# Why off current rises under constant-field scaling, and where the threshold must stop

**Conventions.** I take a long n-channel MOSFET with uniform acceptor doping $N_A$, with source and body grounded. Charges are magnitudes per unit gate area. The thermal voltage is $\phi_t=k_BT/q$, and plain $k>1$ is the scaling factor. The threshold voltage $V_T$ is the gate voltage at which the surface band bending $\psi_s$ equals $2\psi_B=2\phi_t\ln(N_A/n_i)$, with $n_i$ the intrinsic density. It refers to the operating temperature. "Off" means $V_G=0$ with the full supply $V_{DD}$ on the drain. Leakage here means subthreshold channel current alone.

## Problem 1. Gate coupling and electron charge

*How strongly does the gate move the surface potential near threshold, and how much electron charge sits under the gate there?*

**Solution.** Below threshold I let the depletion charge alone balance the gate. With depletion width $W_d=\sqrt{2\varepsilon_s\psi_s/(qN_A)}$ and oxide capacitance $C_{ox}=\varepsilon_{ox}/t_{ox}$ per area,

$$V_G=V_{FB}+\psi_s+\frac{\sqrt{2\varepsilon_s qN_A\psi_s}}{C_{ox}} .$$

Differentiating gives

$$\frac{dV_G}{d\psi_s}=1+\frac{C_d}{C_{ox}}\equiv n,\qquad C_d=\frac{\varepsilon_s}{W_d}.$$

I hold $C_d$ at its threshold value from here on. Then $\psi_s-2\psi_B=(V_G-V_T)/n$.

For the electrons I use Boltzmann statistics. Their surface density is $(n_i^2/N_A)e^{\psi_s/\phi_t}=N_Ae^{(\psi_s-2\psi_B)/\phi_t}$. I take the field in the electron layer as constant at its surface value $E_s=qN_AW_d/\varepsilon_s$, so the density falls with depth $x$ as $e^{-E_sx/\phi_t}$. Integrating over depth,

$$Q_i=qN_A\,\frac{\phi_t}{E_s}\,e^{(\psi_s-2\psi_B)/\phi_t}=C_d\,\phi_t\,e^{(V_G-V_T)/(n\phi_t)} .$$

The doping enters the prefactor through $C_d$. By the definition of $n$, this depletion capacitance is $C_d=(n-1)C_{ox}$.

## Problem 2. Subthreshold current and swing

*Turn this charge into a drain current, and find the gate voltage that changes it by one decade.*

**Solution.** I take $\psi_s$ uniform along the channel, so the current is pure diffusion. The Einstein relation gives the diffusion constant $\mu\phi_t$. In steady state without generation or recombination the current is the same at every position, so the charge falls linearly from $Q_i$ at the source to $Q_ie^{-V_{DS}/\phi_t}$ at the drain. Hence

$$I=\mu\phi_t\frac{W}{L}\,Q_i\left(1-e^{-V_{DS}/\phi_t}\right).$$

I drop the small exponential in the bracket and check its size in Problem 6. With the charge from Problem 1,

$$I=I_{th}\,e^{(V_G-V_T)/(n\phi_t)},\qquad I_{th}=\mu C_{ox}\frac{W}{L}(n-1)\phi_t^2 .$$

Here $I_{th}$ is this exponential law evaluated at $V_G=V_T$. The swing follows from the slope of $\log_{10}I$:

$$S=\left(\frac{d\log_{10}I}{dV_G}\right)^{-1}=n\,\frac{k_BT}{q}\ln 10 .$$

Taking the exponential law down to $V_G=0$ gives

$$I_{off}=I_{th}\,10^{-V_T/S}.$$

So $V_T/S$ is the number of decades between the current at threshold and the off current. Any step that shortens $V_T$ at fixed $S$ removes decades.

## Problem 3. Off current per device after scaling

*Shrink the device by $k$ at constant temperature. By what factor does its off current change?*

**Solution.** These are my scaling premises:

- $L$, $W$, $t_{ox}$ and $W_d$ are divided by $k$.
- $V_{DD}$ and $V_T$ are divided by $k$.
- $\mu$, $T$ and the permittivities stay fixed.

The doping is set to give the required $W_d$, and the gate work function to give the required $V_T$.

First the swing. Since

$$n=1+\frac{\varepsilon_s t_{ox}}{\varepsilon_{ox}W_d},$$

the two lengths shrink together and $n$ stays put. Temperature stays put as well, so $S$ does not change.

Next the prefactor. $W/L$ is unchanged and $C_{ox}$ becomes $kC_{ox}$, so $I_{th}$ becomes $kI_{th}$.

Last the exponent. $V_T/S$ becomes $V_T/(kS)$. Putting the pieces together,

$$\boxed{\frac{I_{off}'}{I_{off}}=k\;10^{\,(V_T/S)(1-1/k)}}$$

where $V_T$ is the threshold before scaling. The lost decades number $(V_T/S)(1-1/k)$. As $k$ grows without bound this tends to $V_T/S$, which is the whole separation between $I_{th}$ and $I_{off}$.

## Problem 4. Standby power density, and the part that temperature plays

*What happens to standby power per chip area? What would have happened if $k_BT/q$ had scaled too?*

**Solution.** I assign one off device to each layout area $A$, so the standby power density is $P=I_{off}V_{DD}/A$. Under scaling $V_{DD}$ contributes $1/k$ and the smaller area contributes $k^2$. With the current factor from Problem 3,

$$\boxed{\frac{P'}{P}=k\cdot\frac1k\cdot k^2\;10^{\,(V_T/S)(1-1/k)}=k^2\;10^{\,(V_T/S)(1-1/k)}}$$

The $k^2$ multiplies the bare power of ten. The extra $k$ in the current has already been cancelled by the lower supply.

Now the thought experiment: let $T$ also go to $T/k$, with $\mu$ still fixed. Then $S$ becomes $S/k$ and $V_T/S$ is unchanged. The prefactor $I_{th}$ picks up $k$ from $C_{ox}$ and $1/k^2$ from $\phi_t^2$. So the off current would go as $1/k$, and the power density as

$$\frac1k\cdot\frac1k\cdot k^2=1 .$$

Standby power density would stay constant. The full factor $k^2\,10^{(V_T/S)(1-1/k)}$ is therefore the price of a thermal voltage that does not scale.

## Problem 5. The threshold floor and how it moves

*A leakage budget $I_b$ per device is imposed, with $I_b<I_{th}$. What is the lowest allowed threshold? How does it shift with scaling and with temperature?*

**Solution.** The condition $I_{th}10^{-V_T/S}\le I_b$ rearranges to

$$\boxed{V_T\ge V_{T,\min}=S\log_{10}\frac{I_{th}}{I_b}}$$

The current $I_{th}$ must belong to the device being judged. After scaling it is $kI_{th}$, which leads to two cases.

*Fixed budget per device.* $I_b$ is unchanged, so the floor rises by $S\log_{10}k$.

*Fixed budget per area.* If the allowed density is $P_b$, then $I_b=P_bA/V_{DD}$. Scaling $A$ and $V_{DD}$ turns this into $I_b/k$. The ratio inside the logarithm grows by $k^2$, so

$$V_{T,\min}'=V_{T,\min}+2S\log_{10}k .$$

Constant-field scaling asks for a threshold that falls as $1/k$, while the budget asks for one that rises logarithmically. A threshold that starts exactly at the floor violates the budget for every $k>1$.

For temperature I hold $n$, $\mu$, $C_{ox}$ and $I_b$ fixed. Since $I_{th}\propto T^2$,

$$\frac{dV_{T,\min}}{dT}=\frac{V_{T,\min}}{T}+\frac{2nk_B}{q}.$$

The first term alone would make the floor proportional to $T$. The second is positive, so the floor climbs faster than proportionally.

## Problem 6. Automotive CMOS at its hot corner

*Apply all of this to a logic transistor at 423 K, scaled by $k=$ 2. Does the scaled threshold meet a standby power budget? If not, what threshold does, and how far could the original design have been scaled?*

**Solution.** I use a model transistor. Its assumed parameters are $n=$ 1.3, $\mu C_{ox}=$ 0.3 mA/V², $W/L=$ 10, $V_T=$ 0.4 V at the operating temperature, $V_{DD}=$ 1.2 V and $A=$ 1 µm². The assumed budget is $P_b=$ 0.1 W/cm².

**Swing and prefactor.** The thermal voltage is 36.5 mV, which gives $S=$ 109 mV per decade and $I_{th}=$ 1200 nA before scaling. The threshold is worth 3.67 decades. The drain exponential dropped in Problem 2 is 7.1 × 10⁻⁸ at the scaled supply and smaller at the original one, so the off currents below are changed by at most that fraction.

**Scaling penalty.** Halving $V_T$ removes 1.83 decades. The power of ten alone is 68.1, the current factor is 136, and the power-density factor is 272.

| Quantity | Before | After |
|---|---|---|
| $V_T$ (V) | 0.4 | 0.200 |
| $V_{DD}$ (V) | 1.2 | 0.600 |
| $I_{off}$ (nA) | 0.258 | 35.1 |
| $P$ (W/cm²) | 0.0310 | 8.43 |
| $V_{T,\min}$ (V) | 0.344 | 0.410 |

The original device meets the budget and the scaled one breaks it.

**Floor.** The density budget allows 0.833 nA per device before scaling and 0.417 nA after it. The floor therefore rises by $2S\log_{10}k=$ 65.7 mV, to the value in the last row. The threshold requested by scaling lies 210 mV below it.

If I raise $V_T$ to the floor and keep the scaled supply, the gate overdrive $V_{DD}-V_T$ is 0.190 V. Proportional scaling would have left 0.400 V. Meeting the leakage budget has been paid for in overdrive.

**How far could I have gone?** With both voltages scaled proportionally, the largest permitted factor solves

$$k^2\,10^{(V_T/S)(1-1/k)}=\frac{P_b}{P}.$$

The left side increases with $k$, so there is one solution above 1: $k=$ 1.12. The requested factor of 2 is beyond it.

$k$ runs from 1 to 3 in the plot of the proportionally scaled threshold $V_T/k$ and the floor $V_{T,\min}$, with the temperature held at 423 K, the power-density budget at 0.1 W/cm² and the original device unchanged. The requested threshold falls while the floor rises, and they cross at $k=$ 1.12. Beyond the crossing the scaled device breaks the budget, and the gap between the two thresholds keeps widening.

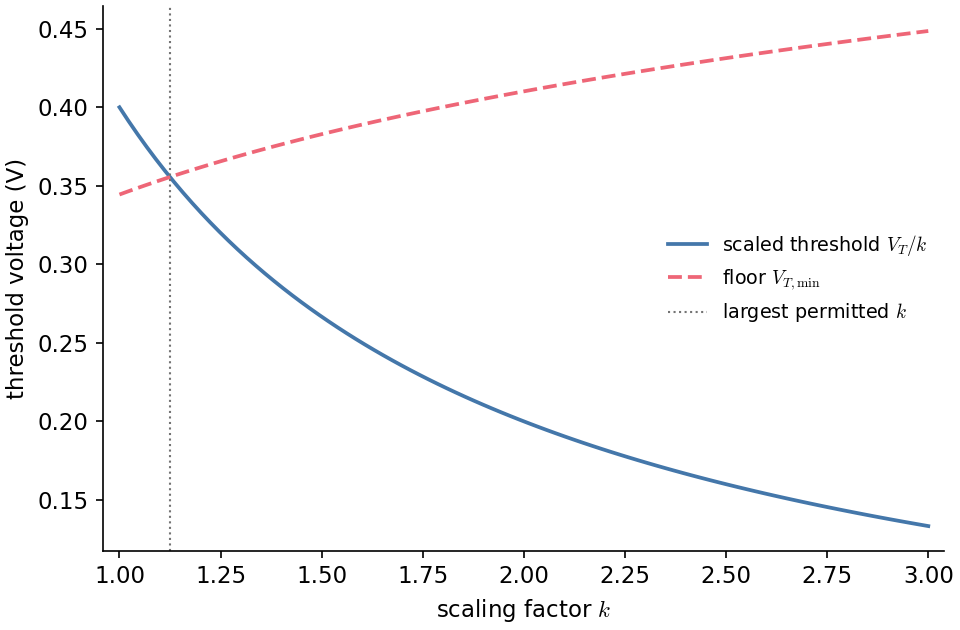

**Cool comparison.** I repeat the calculation at 300 K with the same $n$, $\mu C_{ox}$ and threshold value at that temperature. The swing is 77.4 mV per decade.

- The unscaled off current is 0.00408 nA, lower than in the hot case by a factor of 63.3.
- The current penalty for the same scaling step is 768, which is larger than the hot value.
- The floor for the scaled device is 0.268 V, lower than the hot value.

These statements fit together. A small swing packs more decades into a given $V_T$, so the cool device starts from a lower leakage and loses more decades when $V_T$ is cut. The hot device loses fewer because it had fewer to begin with. A modest penalty ratio at high temperature is therefore no sign of low leakage.

The ratio of the hot to the cool floor is 1.53, against a temperature ratio of 1.41. This is the faster-than-proportional rise found in Problem 5. For this model the hot corner sets the threshold: after scaling by 2, the budget at 423 K requires $V_T\ge$ 0.410 V at that temperature.